The first-order relativistic 1/Z coefficient of the 1s² ground state

To first order, the interaction between the two electrons of a 1s² ion shifts its energy by Z times a function of Zα. We derive this function in closed form, expand it for small Zα and evaluate it for Pb⁸⁰⁺. At each "Predict", work out your answer before reading on.

1. Premises

We use atomic units: energies are in hartree, and the speed of light is c = 1/α, with α the fine-structure constant. Define

ξ = Zα,  γ = √(1 − ξ²).

(a) The nucleus is a fixed point charge Z, with 0 < ξ < √3/2, so that 1/2 < γ < 1.

(b) An electron at position x, with r = |x| and n = x/r, has the Dirac Hamiltonian

h = c A·p + βc² − Z/r.

The three Dirac matrices A have the Pauli matrices σ in both off-diagonal blocks, and β = diag(1, 1, −1, −1). Both electrons are restricted to positive-energy eigenstates of h.

(c) The electrons interact through the Coulomb and frequency-independent Breit operators,

V = 1/r₁₂ + V_B,
V_B = −[A₁·A₂ + (A₁·e₁₂)(A₂·e₁₂)]/(2r₁₂),

where r₁₂ = |x₁ − x₂| and e₁₂ = (x₁ − x₂)/r₁₂.

(d) V is treated to first order, and the model contains no other interaction.

Predict: if lengths are measured in units of 1/Z while ξ is held fixed, how do h and V scale?

Momenta and inverse distances each gain a factor Z, and c = Z/ξ. Every term of h therefore carries Z², whereas V carries Z. The perturbation series for the energy, without the rest energy 2c², is a series in 1/Z:

E = Z²ε₀(ξ) + Zε₁(ξ) + …

Our target is E₁ = Zε₁, the expectation value of V in the unperturbed ground state.

2. The Dirac 1s orbital

Take a constant normalised two-component spinor χ. Try an orbital ψ with upper component f(r)χ and lower component iλf(r)(σ·n)χ, where f and the constant λ are real. The Pauli algebra gives

σ·p (fχ) = −i f′ (σ·n)χ,
σ·p [f (σ·n)χ] = −i (f′ + 2f/r)χ.

The equation hψ = Wψ thus becomes the pair

cλ(f′ + 2f/r) = (W − c² + Z/r) f,
c f′ = −λ(W + c² + Z/r) f.

Predict: which λ and W make f ∝ r^(γ−1) exp(−Zr) a solution?

Insert f′/f = (γ − 1)/r − Z. In the first equation the 1/r terms give λ = ξ/(1 + γ), so that λξ = 1 − γ. The constant terms then give W = c²(1 − λξ) = γc². The second equation requires the same relations, λξ = 1 − γ and λ(1 + γ) = ξ.

This is the twofold 1s level, the lowest bound level of the Dirac–Coulomb problem. Two electrons in it have the energy

E₀ = 2c²(γ − 1) = −2Z²/(1 + γ).

Since (σ·n)² = 1, the density is ρ = (1 + λ²)f². The normalised radial probability density is

w(r) = 4πr²ρ = (2Z)^(2γ+1) r^(2γ) exp(−2Zr)/Γ(2γ + 1).  (1)

3. Densities and currents as spin matrices

The level holds one antisymmetric two-electron state,

Ψ = [ψ↑(1)ψ↓(2) − ψ↓(1)ψ↑(2)]/√2,

so nondegenerate perturbation theory applies. The orbital depends linearly on χ. We can therefore integrate over positions first, leaving an operator on the spinors χ₁ and χ₂, and then take its expectation value in their singlet. This includes the direct and exchange terms together. In the singlet, (σ₁ + σ₂)² = 6 + 2σ₁·σ₂ vanishes, so σ₁·σ₂ = −3.

Between orbitals built on any two spinors, the product ψ†ψ is the matrix element of ρ times the unit matrix. Likewise ψ†Aψ is the matrix element of a vector of 2 × 2 matrices, which we call j.

Predict: A connects the upper component with the lower one. Does j point along the radius or perpendicular to it?

The two cross terms form a commutator:

j = iλf² [σ(σ·n) − (σ·n)σ] = 2λf² σ × n.

Here we used σₖσₗ − σₗσₖ = 2iσₘ for cyclic k, l, m. Because 1 + λ² = 2/(1 + γ), we have 2λ/(1 + λ²) = ξ, and

j = ξρ(r) σ × n.  (2)

Since (σ × n)·n = 0, the current is perpendicular to the radius. Moreover, ρ(r)n is the gradient of a radial function and has no curl, so ∇·j = 0.

4. Reduction to radial integrals

Let a be the smaller and b the larger of r₁ and r₂, and let μ = n₁·n₂. The Legendre expansion reads

1/r₁₂ = Σₖ [a^k/b^(k+1)] Pₖ(μ),  k = 0, 1, 2, …

Define the radial integrals

Fₖ = ∫∫ w(r₁) w(r₂) a^k/b^(k+1) dr₁ dr₂.  (3)

The densities are spherical, so the angular average removes every term with k > 0 from the Coulomb energy:

⟨1/r₁₂⟩ = F₀.

For the Breit term, differentiate r₁₂ once with respect to component l of x₁ and once with respect to component m of x₂. The result is −(δₗₘ − e₁₂,ₗ e₁₂,ₘ)/r₁₂. Hence

V_B = −A₁·A₂/r₁₂ − ½ (A₁·∇₁)(A₂·∇₂) r₁₂,

with the gradients acting on r₁₂. The first part is the magnetic (Gaunt) interaction, and the second is the retardation part.

Predict: what does ∇·j = 0 do to the retardation part?

In the expectation value each A becomes j. An integration by parts moves ∇₁ onto j₁ and produces its divergence, which is zero. The surface terms on spheres around the nucleus and at infinity vanish because j·n = 0. The retardation part thus contributes nothing, and the Breit energy B is the singlet value of

−ξ² ∫∫ ρ(r₁)ρ(r₂) (σ₁ × n₁)·(σ₂ × n₂)/r₁₂ d³x₁ d³x₂.

Predict: which multipole survives now, and what is the sign of B?

Average over both directions. By rotational invariance, the average of n₁,ₗ n₂,ₘ/r₁₂ is proportional to δₗₘ. Its trace is the average of μ/r₁₂, which selects k = 1 and equals a/(3b²). The average itself is therefore δₗₘ a/(9b²). Now use

(σ₁ × n₁)·(σ₂ × n₂) = (σ₁·σ₂)(n₁·n₂) − (σ₁·n₂)(σ₂·n₁).

After division by r₁₂, this averages to

(1/3 − 1/9)(σ₁·σ₂) a/b² = (2/9)(σ₁·σ₂) a/b².

With σ₁·σ₂ = −3 and the prefactor −ξ², we obtain

B = (2/3) ξ² F₁.  (4)

The integrand of F₁ is positive, so the magnetic interaction raises the energy.

5. Evaluating the integrals

Predict: the exponentials in (3) depend on the sum r₁ + r₂. Which variables separate the double integral?

Use the sum and the fraction of it taken by the smaller radius:

2Za = su,  2Zb = s(1 − u),

with 0 < s < ∞ and 0 < u < 1/2. The area element is da db = s ds du/(2Z)², and the two orderings of r₁ and r₂ give a factor 2. The integral over s is ∫ s^(4γ) exp(−s) ds = Γ(4γ + 1). With the abbreviation

R = Γ(4γ + 1)/[2^(4γ) Γ(2γ + 1)²],

equations (1) and (3) give

Fₖ = 4Z · 2^(4γ) R Iₖ,
Iₖ = ∫ u^(2γ+k) (1 − u)^(2γ−k−1) du, from 0 to 1/2.  (5)

The integrand of I₀ is u[u(1 − u)]^(2γ−1). Write its first factor as u = ½ − ½(1 − 2u). The first piece is symmetric about u = 1/2, so its integral is one quarter of the complete Euler beta integral Γ(2γ)²/Γ(4γ). The second piece is a total derivative, since 1 − 2u is the derivative of u(1 − u). Together they give

I₀ = Γ(2γ)²/[4Γ(4γ)] − 2^(−4γ)/(4γ).

Insert this in (5) and use Γ(z + 1) = zΓ(z). The first term becomes Z·4γ/(2γ)² = Z/γ, and the second becomes −ZR/γ:

F₀ = (Z/γ)(1 − R).  (6)

Predict: can I₁ be reduced to I₀?

It can, by parts. Differentiate u^(2γ+1) and integrate (1 − u)^(2γ−2), noting that 2γ − 1 > 0 by premise (a). The boundary term comes from u = 1/2:

I₁ = [(2γ + 1)I₀ − 2^(−4γ)]/(2γ − 1).

By (5), F₁ = [(2γ + 1)F₀ − 4ZR]/(2γ − 1). With (6) this is

F₁ = (Z/γ)[2γ + 1 − (6γ + 1)R]/(2γ − 1).  (7)

Adding the Coulomb energy (6) and the Breit energy (4) gives the result:

E₁ = F₀ + B = Zε₁,
ε₁ = (1 − R)/γ + (2ξ²/3)[2γ + 1 − (6γ + 1)R]/[γ(2γ − 1)].  (8)

Under premises (a) to (d), equation (8) contains all orders in Zα of the first-order energy.

6. Expansion for small Zα

Predict: what does (8) give as ξ → 0, and how much of F₁ is needed for the ξ² term?

At γ = 1 we have R = 4!/(2⁴·2²) = 3/8. Then F₀ = 5Z/8 and F₁ = 3Z/8, and the nonrelativistic coefficient is ε₁ = 5/8. Since B already carries ξ², this limiting value of F₁ suffices:

B/Z = ξ²/4 + O(ξ⁴).

For F₀ we need the slope of R. Let D = Γ′/Γ be the digamma function, which obeys D(z + 1) = D(z) + 1/z. Then

d ln R/dγ = 4D(4γ + 1) − 4D(2γ + 1) − 4 ln 2.

At γ = 1 this equals 4(1/3 + 1/4) − 4 ln 2 = 7/3 − 4 ln 2. With γ = 1 − ξ²/2 + O(ξ⁴), it follows that

1 − R = 5/8 + [7/16 − (3/4) ln 2] ξ² + O(ξ⁴).

The factor 1/γ = 1 + ξ²/2 + O(ξ⁴) adds 5/16 to the coefficient of ξ², so

F₀/Z = 5/8 + (3/4)(1 − ln 2) ξ² + O(ξ⁴).

The sum of the two parts is

E₁ = Z{5/8 + [1 − (3/4) ln 2](Zα)² + O((Zα)⁴)}.  (9)

The coefficient of (Zα)² is 0.48014. Of this, 0.23014 comes from the Coulomb repulsion of the Dirac densities and 0.25 from the magnetic interaction.

7. Numerical illustration: Pb⁸⁰⁺

For the point-nucleus model with Z = 82, we have ξ = 0.59838, which satisfies premise (a). Then γ = 0.80121 and R = 0.41272. One hartree is 27.2114 eV, and the unperturbed energy is E₀ = −203.16 keV.

Predict: at order ξ² the magnetic term exceeds the relativistic change of the Coulomb term. Does this ordering survive in the closed form?

Nonrelativistic limit:
F₀ = 1394.6 eV, B = 0, ε₁ = 5/8.

Truncation (9) after ξ²:
F₀ = 1578.5 eV, B = 199.7 eV, E₁ = 1778.2 eV, ε₁ = 0.79692.

Closed form (8):
F₀ = 1635.5 eV, B = 226.9 eV, E₁ = 1862.5 eV, ε₁ = 0.83469.

The ordering is reversed. In the closed form the Coulomb energy lies 241.0 eV above its nonrelativistic value, which is more than the magnetic energy of 226.9 eV.

The truncation underestimates both parts. In total it falls short by 84.3 eV, which is 4.5% of E₁ and 18% of the relativistic correction E₁ − 5Z/8. With the closed form, the energy of the model ion through first order in 1/Z is E₀ + E₁ = −201.30 keV.

How far in Z does the truncation (9) follow the closed form (8)? The plot shows ε₁ and its Coulomb part F₀/Z against Z, with ξ = Zα, each in closed form and truncated after ξ²; the distance between ε₁ and F₀/Z is the magnetic part B/Z. All four curves start from 5/8, and the truncations follow the closed forms closely for light ions but fall increasingly below them for heavy ones, with a shortfall in ε₁ of 4.5% at Pb⁸⁰⁺.

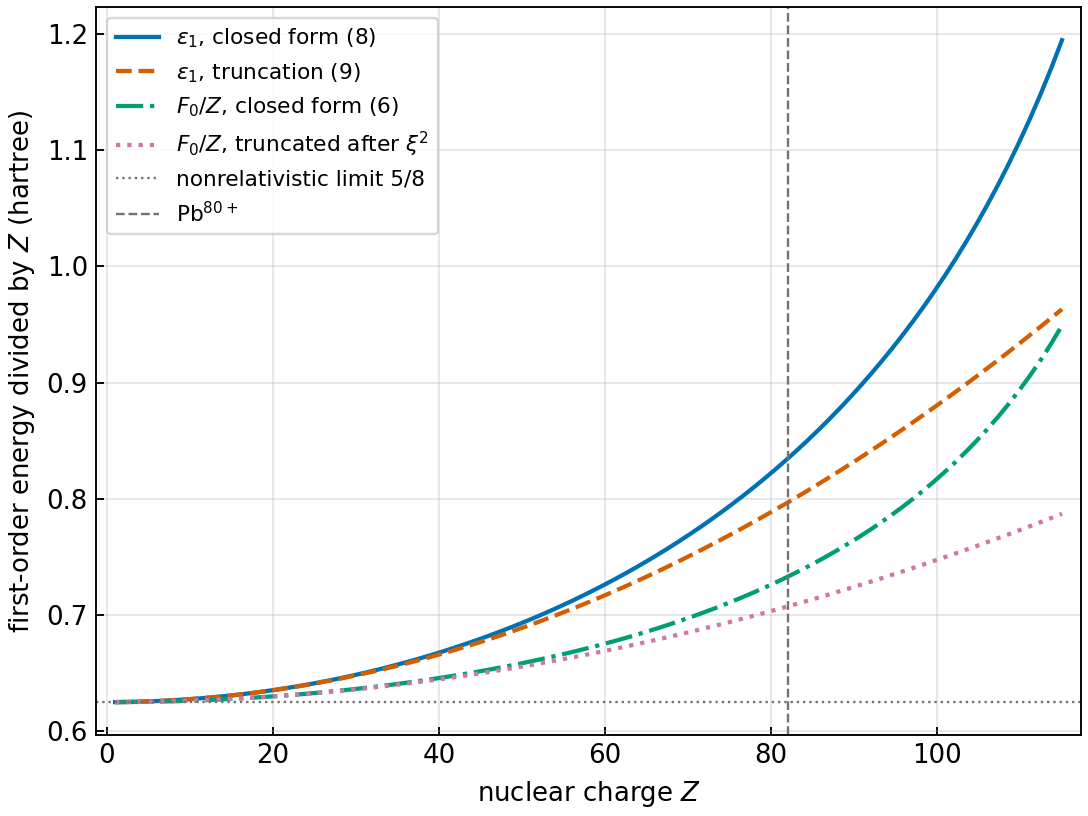

